# Margin comments on the Anderson-Grüneisen identities

**Conventions.** The body has fixed mass and is under hydrostatic pressure $P$. Its volume is $V$ and its heat capacity $C_V$ is that of the whole body. The thermodynamic functions are smooth, and $K_T$, $C_V$ and $\alpha$ are positive. Define

$$\alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_P,\quad K_T=-V\left(\frac{\partial P}{\partial V}\right)_T,\quad K_T'=\left(\frac{\partial K_T}{\partial P}\right)_T,\quad \delta_T=-\frac{1}{\alpha K_T}\left(\frac{\partial K_T}{\partial T}\right)_P .$$

A derivative of the logarithm of a quantity with a unit means the relative change of that quantity, so the choice of unit drops out. The identities under comment are

$$\left(\frac{\partial\ln\alpha}{\partial\ln V}\right)_T=\delta_T,\qquad \left(\frac{\partial\ln(\alpha K_T)}{\partial\ln V}\right)_T=\delta_T-K_T',$$

$$q\equiv\left(\frac{\partial\ln\gamma}{\partial\ln V}\right)_T=\delta_T-K_T'+1-\left(\frac{\partial\ln C_V}{\partial\ln V}\right)_T,\qquad \gamma=\frac{\alpha K_TV}{C_V}.$$

## Comment 1. How an isobaric slope of $K_T$ becomes an isothermal slope of $\alpha$

**Problem.** The definition of $\delta_T$ heats the body at constant pressure and watches $K_T$. The first identity compresses it at constant temperature and watches $\alpha$. Prove that both give the same number, and decide whether the subscript $T$ on the slope of $\alpha$ may be replaced by $P$.

**Solution.** Take $\ln V$ as a function of $T$ and $P$. Its two first derivatives are

$$\left(\frac{\partial\ln V}{\partial T}\right)_P=\alpha,\qquad \left(\frac{\partial\ln V}{\partial P}\right)_T=-\frac1{K_T}.$$

The mixed second derivative does not depend on the order of differentiation. Hence

$$\left(\frac{\partial\alpha}{\partial P}\right)_T=-\left(\frac{\partial}{\partial T}\frac1{K_T}\right)_P=\frac1{K_T^2}\left(\frac{\partial K_T}{\partial T}\right)_P=-\frac{\alpha\,\delta_T}{K_T}.$$

Along an isotherm $dP=-K_T\,d\ln V$. The chain rule therefore multiplies the pressure slope of $\ln\alpha$ by $-K_T$:

$$\left(\frac{\partial\ln\alpha}{\partial\ln V}\right)_T=-K_T\left(-\frac{\delta_T}{K_T}\right)=\delta_T .$$

Two minus signs cancel here. One belongs to the definition of $\delta_T$, the other to the fall of volume under pressure.

Now consider the subscript. Along an isobar $d\ln V=\alpha\,dT$, which gives

$$\left(\frac{\partial\ln K_T}{\partial\ln V}\right)_P=-\delta_T,\qquad \left(\frac{\partial\ln\alpha}{\partial\ln V}\right)_P=\frac1{\alpha^2}\left(\frac{\partial\alpha}{\partial T}\right)_P .$$

The second expression contains a second temperature derivative of $V$, whereas $\delta_T$ contains a mixed one. An example in reduced units separates them. Let $V=e^{T^2/(1+P)}/(1+P)$ with $T,P>0$. Then

$$\alpha=\frac{2T}{1+P},\qquad K_T=\frac{(1+P)^2}{1+P+T^2},\qquad \delta_T=\frac{1+P}{1+P+T^2},$$

while the isobaric slope of $\ln\alpha$ is $(1+P)/(2T^2)$. The two functions differ, so the subscript $T$ has to stay. In short, $\delta_T$ is the volume slope of $\ln\alpha$ on an isotherm and minus the volume slope of $\ln K_T$ on an isobar.

## Comment 2. What the difference $\delta_T-K_T'$ measures

**Problem.** Derive the second identity. Then express $\delta_T-K_T'$ through a single derivative at constant volume, and say when $\alpha K_T$ keeps its value along an isotherm.

**Solution.** On an isotherm $d\ln V=-dP/K_T$, so

$$\left(\frac{\partial\ln K_T}{\partial\ln V}\right)_T=-K_T\,\frac{K_T'}{K_T}=-K_T'.$$

Adding the slope of $\ln\alpha$ from Comment 1 gives $\delta_T-K_T'$, the second identity.

For the other form, the cyclic rule turns the product $\alpha K_T$ into a derivative of pressure:

$$\left(\frac{\partial P}{\partial T}\right)_V=-\left(\frac{\partial P}{\partial V}\right)_T\left(\frac{\partial V}{\partial T}\right)_P=\frac{K_T}{V}\,\alpha V=\alpha K_T .$$

Differentiate with respect to $V$ at constant $T$ and exchange the order. Since $(\partial P/\partial V)_T=-K_T/V$ and $V$ is constant in the remaining temperature derivative,

$$V\left(\frac{\partial(\alpha K_T)}{\partial V}\right)_T=V\left(\frac{\partial}{\partial T}\left[-\frac{K_T}{V}\right]\right)_V=-\left(\frac{\partial K_T}{\partial T}\right)_V .$$

Division by $\alpha K_T$ yields

$$\delta_T-K_T'=-\frac1{\alpha K_T}\left(\frac{\partial K_T}{\partial T}\right)_V .$$

This has the form of the definition of $\delta_T$ with the isobar replaced by an isochore. Heating at constant pressure changes $K_T$ in two ways: by temperature at fixed volume and by expansion. The term $K_T'$ removes the part due to expansion.

It follows that $\alpha K_T$ is constant along an isotherm if and only if $\delta_T=K_T'$ all along it. This in turn means that $K_T$ has no temperature slope at constant volume there.

## Comment 3. Where the $+1$ in $q$ comes from

**Problem.** Start from the adiabatic definition $\gamma=-(\partial\ln T/\partial\ln V)_S$. Derive $\gamma=\alpha K_TV/C_V$ and the third identity. What becomes of the $+1$ if the heat capacity is taken per unit volume?

**Solution.** From $dF=-S\,dT-P\,dV$ follows the Maxwell relation $(\partial S/\partial V)_T=(\partial P/\partial T)_V=\alpha K_T$. The cyclic rule for $S,T,V$ then gives

$$\left(\frac{\partial T}{\partial V}\right)_S=-\frac{(\partial S/\partial V)_T}{(\partial S/\partial T)_V}=-\frac{\alpha K_TT}{C_V}.$$

Multiplication by $-V/T$ gives $\gamma=\alpha K_TV/C_V$. Take the logarithm,

$$\ln\gamma=\ln(\alpha K_T)+\ln V-\ln C_V ,$$

and differentiate with respect to $\ln V$ at constant $T$. The first term contributes $\delta_T-K_T'$ by Comment 2, the second contributes $1$, and the third contributes minus the slope of $\ln C_V$. Their sum is the third identity.

The $+1$ is thus the slope of the explicit factor $V$. With the heat capacity per unit volume, $c=C_V/V$, the definition reads $\gamma=\alpha K_T/c$ and the identity becomes

$$q=\delta_T-K_T'-\left(\frac{\partial\ln c}{\partial\ln V}\right)_T .$$

Both forms agree, because $\ln c=\ln C_V-\ln V$. To combine the $+1$ with the slope of $\ln c$ would count the factor $V$ twice.

A test in reduced units uses $F=V^{-2}-T^2V/(1+V)$. It gives

$$C_V=\frac{2TV}{1+V},\qquad \alpha K_T=\frac{2T}{(1+V)^2},\qquad \gamma=\frac1{1+V}.$$

Direct differentiation of $\ln\gamma$ gives $q=-V/(1+V)$. In the identity, $\delta_T-K_T'=-2V/(1+V)$ and the slope of $\ln C_V$ is $1/(1+V)$, so that

$$-\frac{2V}{1+V}+1-\frac1{1+V}=-\frac{V}{1+V}.$$

## Comment 4. Turning the heat-capacity term into a temperature slope

**Problem.** The third identity contains the slope of $C_V$ with volume at constant temperature. Show how this slope is tied to $\alpha K_T$. Then evaluate it for a solid whose thermal free energy contains one characteristic temperature $\theta(V)$.

**Solution.** Since $C_V=T(\partial S/\partial T)_V$, an exchange of derivatives and the Maxwell relation give

$$\left(\frac{\partial C_V}{\partial V}\right)_T=T\left(\frac{\partial(\alpha K_T)}{\partial T}\right)_V .$$

So $C_V$ has no volume slope where $\alpha K_T$ has no temperature slope along the isochore. This is a different condition from the one in Comment 2, which concerns the slope of $\alpha K_T$ along the isotherm.

Now let the solid consist of $N$ atoms and have

$$F(V,T)=F_c(V)+3Nk_BT\,\varphi(x),\qquad x=\frac{\theta(V)}{T}.$$

Here $F_c$ is the cold part and $\varphi$ is a given function. Because $(\partial x/\partial T)_V=-x/T$,

$$S=3Nk_B\,(x\varphi'-\varphi),\qquad C_V=-x\frac{dS}{dx}=-3Nk_B\,x^2\varphi'' .$$

Both depend on $V$ and $T$ through $x$ alone. Write $\gamma_\theta=-d\ln\theta/d\ln V$. A volume change at constant $T$ gives $(\partial x/\partial V)_T=-\gamma_\theta x/V$, and therefore

$$\alpha K_T=\left(\frac{\partial S}{\partial V}\right)_T=-\frac{\gamma_\theta}{V}\,x\frac{dS}{dx}=\frac{\gamma_\theta C_V}{V}.$$

Comparison with Comment 3 shows $\gamma=\gamma_\theta$. The thermodynamic $\gamma$ of this solid is a function of volume alone.

For the heat capacity, compare the two ways of changing $x$. At constant $T$, $d\ln x=-\gamma\,d\ln V$. At constant $V$, $d\ln x=-d\ln T$. Hence

$$\left(\frac{\partial\ln C_V}{\partial\ln V}\right)_T=\gamma\left(\frac{\partial\ln C_V}{\partial\ln T}\right)_V .$$

The third identity can now be solved for the Anderson-Grüneisen parameter:

$$\delta_T=K_T'-1+q+\gamma\left(\frac{\partial\ln C_V}{\partial\ln T}\right)_V .$$

## Comment 5. What remains above the Debye temperature

**Problem.** Find $\varphi$ for a Debye solid through order $x^2$. Use it to evaluate the last term of $\delta_T$, and find the limit of $\delta_T-K_T'$ for $x\to0$ at fixed volume.

**Solution.** A harmonic mode of frequency $\omega$, with its zero-point energy, contributes $k_BT\ln[2\sinh(y/2)]$ to $F$, where $y=\hbar\omega/(k_BT)$. For small $y$,

$$\ln\left[2\sinh\frac y2\right]=\ln y+\frac{y^2}{24}+O(y^4).$$

The Debye spectrum has weight $3u^2\,du$ for $u=\omega/\omega_D$ between $0$ and $1$, with $\hbar\omega_D=k_B\theta$ and $y=xu$. The averages are $\langle\ln(xu)\rangle=\ln x-\frac13$ and $\langle x^2u^2\rangle=\frac35x^2$. Thus

$$\varphi(x)=\ln x-\frac13+\frac{x^2}{40}+O(x^4).$$

From here on the model is defined by this $\varphi$ without the $O(x^4)$ part. The truncated function still depends on $x$ alone, so Comment 4 applies to it without change. Insertion gives

$$C_V=3Nk_B\left(1-\frac{x^2}{20}\right),\qquad \gamma\left(\frac{\partial\ln C_V}{\partial\ln T}\right)_V=\frac{\gamma x^2/10}{1-x^2/20}.$$

The slope is positive for $\gamma>0$ and $x^2<20$: expansion lowers $\theta$, and a lower $\theta$ brings $C_V$ nearer to $3Nk_B$. The result for the hot solid is

$$\delta_T=K_T'-1+q+\frac{\gamma x^2/10}{1-x^2/20},\qquad \lim_{x\to0}(\delta_T-K_T')=q-1 .$$

A heat capacity of $3Nk_B$ therefore does not make $\delta_T$ equal to $K_T'$. In the limit that equality requires $q=1$ as well. For any other $q$, the product $\alpha K_T$ loses its temperature slope on the isochore and keeps a volume slope on the isotherm.

## Comment 6. Which bulk modulus a trigonal crystal puts into the identities

**Problem.** Corundum, Al₂O₃, is trigonal, and its axes $a$ and $c$ strain differently under pressure. Express $K_T$ through the isothermal elastic constants, and evaluate the formula with the compiled constants, together with the cell volume.

**Solution.** The identities contain $V$ and hydrostatic $P$. The cell volume is $V=\frac{\sqrt3}{2}a^2c$, so $\alpha$ is the sum $2\alpha_a+\alpha_c$ of the linear coefficients.

Under pressure the strains satisfy $e_1=e_2$. The constant $C_{14}$ enters the shear stress through $e_1-e_2$, which vanishes, so no shear strain arises. The normal stresses give

$$(C_{11}+C_{12})e_1+C_{13}e_3=-P,\qquad 2C_{13}e_1+C_{33}e_3=-P .$$

Solving for the strains and using $K=-P/(2e_1+e_3)$,

$$K=\frac{(C_{11}+C_{12})C_{33}-2C_{13}^2}{C_{11}+C_{12}+2C_{33}-4C_{13}} .$$

With isothermal elastic constants this $K$ is $K_T$.

The compiled values are $C_{11}$ = 497.4 GPa (Liu 2023) and $C_{12}$ = 162.8 GPa, $C_{13}$ = 116 GPa and $C_{33}$ = 500.9 GPa (Oses 2018). They give $K$ = 253.6 GPa. The compiled lattice constants $a$ = 4.7589 Å and $c$ = 12.991 Å (Lallet 2009) give a cell volume of 254.8 Å³.

## Comment 7. The identities at work in Al₂O₃ above its Debye temperature

**Problem.** Build a model of Al₂O₃ at 1500 K and zero pressure. Find $\delta_T$ from the identities, and confirm it by following $K_T$ along the isobar. How fast does pressure reduce the thermal expansion?

**Solution.** The compiled Debye temperature is 1047 K (Wikipedia), below the chosen temperature. The model assigns this value as $\theta_0$, and the modulus and cell volume of Comment 6 as $K_0$ and $V_0$, to the minimum of the cold energy. The assumed parameters are

- $N$ = 30 atoms in the hexagonal cell,
- a cold modulus $K_0v^{-b}$ with $v=V/V_0$ and $b$ = 4,
- $\gamma=\gamma_0v^m$ with $\gamma_0$ = 1.3 and $m$ = 1.5.

The last assumption means $q=m$. Integration of $d\ln\theta=-\gamma\,d\ln V$ gives $\theta=\theta_0\exp[\gamma_0(1-v^m)/m]$.

**The volume.** Integrating the cold modulus and differentiating the thermal free energy of Comment 5 gives

$$P=\frac{K_0}{b}\left(v^{-b}-1\right)+\frac{3Nk_BT\,\gamma}{V}\left(1+\frac{x^2}{20}\right).$$

The condition $P=0$ has the root $v$ = 1.0435. There $\gamma$ = 1.386 and $x$ = 0.6592. The truncated heat capacity is 0.97827 in units of $3Nk_B$, and the full Debye integral at the same $x$ gives 0.97860.

**The modulus and its pressure slope.** On the isotherm, $\gamma/V$ varies as $V^{m-1}$ and $x^2$ has the logarithmic slope $-2\gamma$. One application of $-V\partial/\partial V$ to $P$ gives

$$K_T=K_0v^{-b}+\frac{3Nk_BT\gamma}{V}\left[(1-m)\left(1+\frac{x^2}{20}\right)+\frac{\gamma x^2}{10}\right],$$

and a second one gives $K_TK_T'$:

$$K_TK_T'=bK_0v^{-b}+\frac{3Nk_BT\gamma}{V}\left[(1-m)^2\left(1+\frac{x^2}{20}\right)+\frac{\gamma x^2}{10}(2-3m+2\gamma)\right].$$

**The Anderson-Grüneisen parameter.** The terms of $\delta_T=K_T'-1+q+\gamma(\partial\ln C_V/\partial\ln T)_V$ are listed with the other model values.

| Quantity at zero pressure | Model value |
|---|---|
| $K_T$ | 209.5 GPa |
| $K_T'$ | 4.096 |
| $q$ | 1.5 |
| $\gamma(\partial\ln C_V/\partial\ln T)_V$ | 0.0616 |
| $\delta_T$ | 4.658 |
| $\alpha=\gamma C_V/(K_TV)$ | 3.02 × 10⁻⁵ K⁻¹ |

**Confirmation along the isobar.** Solve $P=0$ again at 1490 K and 1510 K and evaluate $K_T$ at both roots. The difference quotient of $K_T$, divided by $-\alpha K_T$, gives $\delta_T$ = 4.658. This route uses the definition of $\delta_T$ and not the third identity.

**Reading the result.** The difference $\delta_T-K_T'$ is 0.562. Of this, $q-1$ supplies 0.50, and the rest is the heat-capacity term. At constant pressure the modulus changes with temperature at the rate

$$\left(\frac{\partial K_T}{\partial T}\right)_P=-\alpha K_T\delta_T,$$

which is −29.5 MPa/K. At constant volume the rate is $-\alpha K_T(\delta_T-K_T')$, or −3.56 MPa/K. The difference between the two rates is the effect of expansion.

On heating, $K_T$ falls steeply along the isobar and only slightly along the isochore, and the two curves cross at 1500 K. Plotted is the model's $K_T$ against temperature, once at $P=0$ and once at the fixed volume $v$ = 1.0435, with $b$ = 4, $\gamma_0$ = 1.3 and $m$ = 1.5 in both cases.

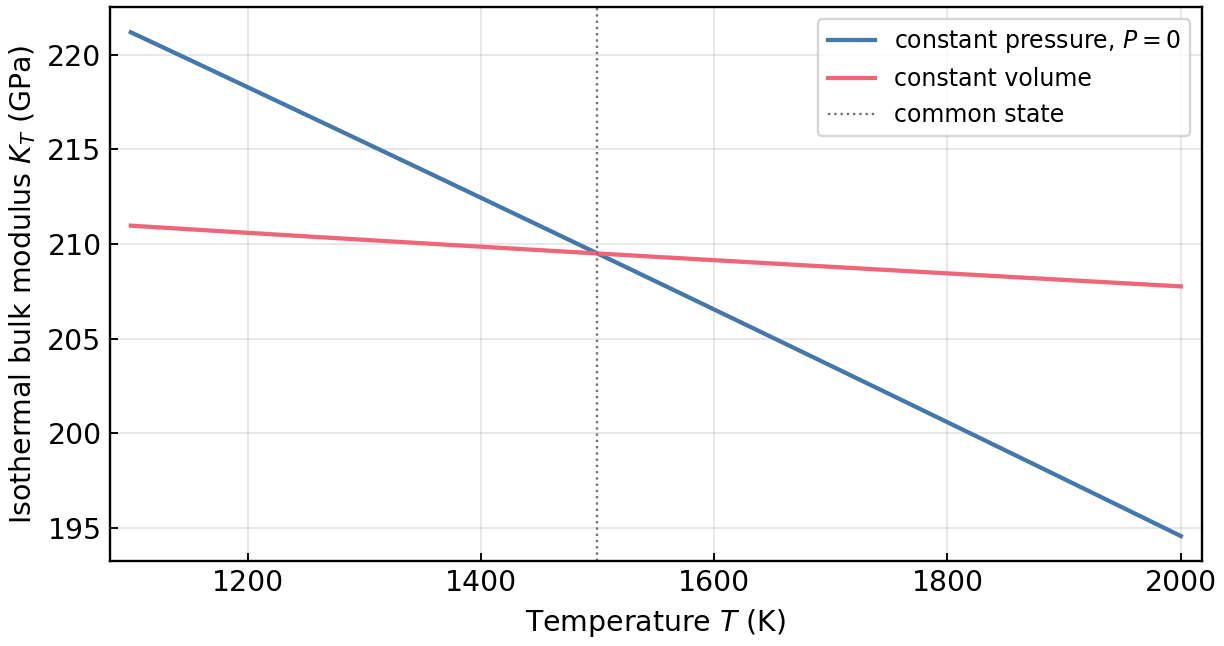

Comment 1 answers the last question:

$$\left(\frac{\partial\ln\alpha}{\partial P}\right)_T=-\frac{\delta_T}{K_T},$$

which is −0.0222 per GPa at zero pressure. These results belong to the model, since they rest on the assumed $N$, $b$, $\gamma_0$ and $m$.